A quartz monitor reports a frequency, not a thickness. So the useful limit of the Sauerbrey formula is a frequency fall: how many kilohertz may be lost before the inferred mass is wrong by more than 1 %? The figure doesn't plot that fall, but it can be recovered from the two curves.

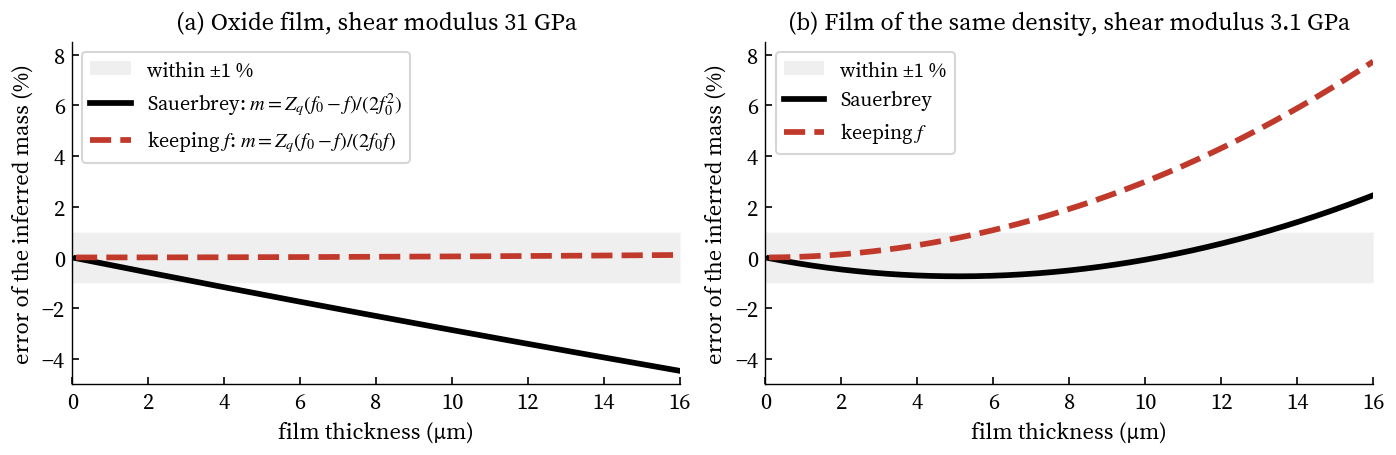

The errors come from solving the shear-wave problem for a 6 MHz quartz plate carrying a uniform, lossless, firmly attached elastic film. Here $m$ is the inferred mass per area, $Z_q$ the acoustic impedance of quartz, and $f_0$ and $f$ the frequencies before and after coating. The two formulas in the legend differ only by a factor $f/f_0$. If $e_S$ and $e_P$ are the fractional errors of the black and red curves at the same thickness, then

$$\frac{f}{f_0}=\frac{1+e_S}{1+e_P}.$$

**Oxide, panel (a).** The black curve leaves the grey band through the bottom at $3.4\pm0.2$ µm. There $e_S=-1\,\%$, while the red curve reads $0.0\pm0.1\,\%$. Hence $f/f_0=0.990\pm0.001$, and the fall is

$$f_0-f=0.010\times6000\ \text{kHz}=60\pm6\ \text{kHz}.$$

**Softer film, panel (b).** Follow the black curve until it leaves the band, this time through the top. Directly above that point, the red curve reads $5.2\pm0.2\,\%$; the uncertainty includes that of locating the exit. Now

$$\frac{f}{f_0}=\frac{1.010}{1.052}=0.960\pm0.002,$$

so the fall is $240\pm10$ kHz.

The simple formula thus lasts about four times as far in frequency on the softer film. The dip and return of the black curve show why: two errors of opposite sign are competing. Replacing $f$ by $f_0$ makes the mass too small, by a fraction that grows almost in proportion to thickness. Shear within the soft film lets its outer part move more than the quartz surface, which lowers the frequency further and makes the mass seem too large. This second error grows roughly as thickness squared, so it starts late and then wins.

Keeping $f$ removes only the first error. For the oxide, whose impedance nearly matches that of quartz, almost nothing remains. For the softer film the compensation is lost, and the red curve leaves the band at less than half the thickness at which the black one does.

**Range:** for either film, Sauerbrey is good to 1 % up to a fall of about 60 kHz. Going on to 240 kHz is justified only for the softer film, whose stiffness must then be known.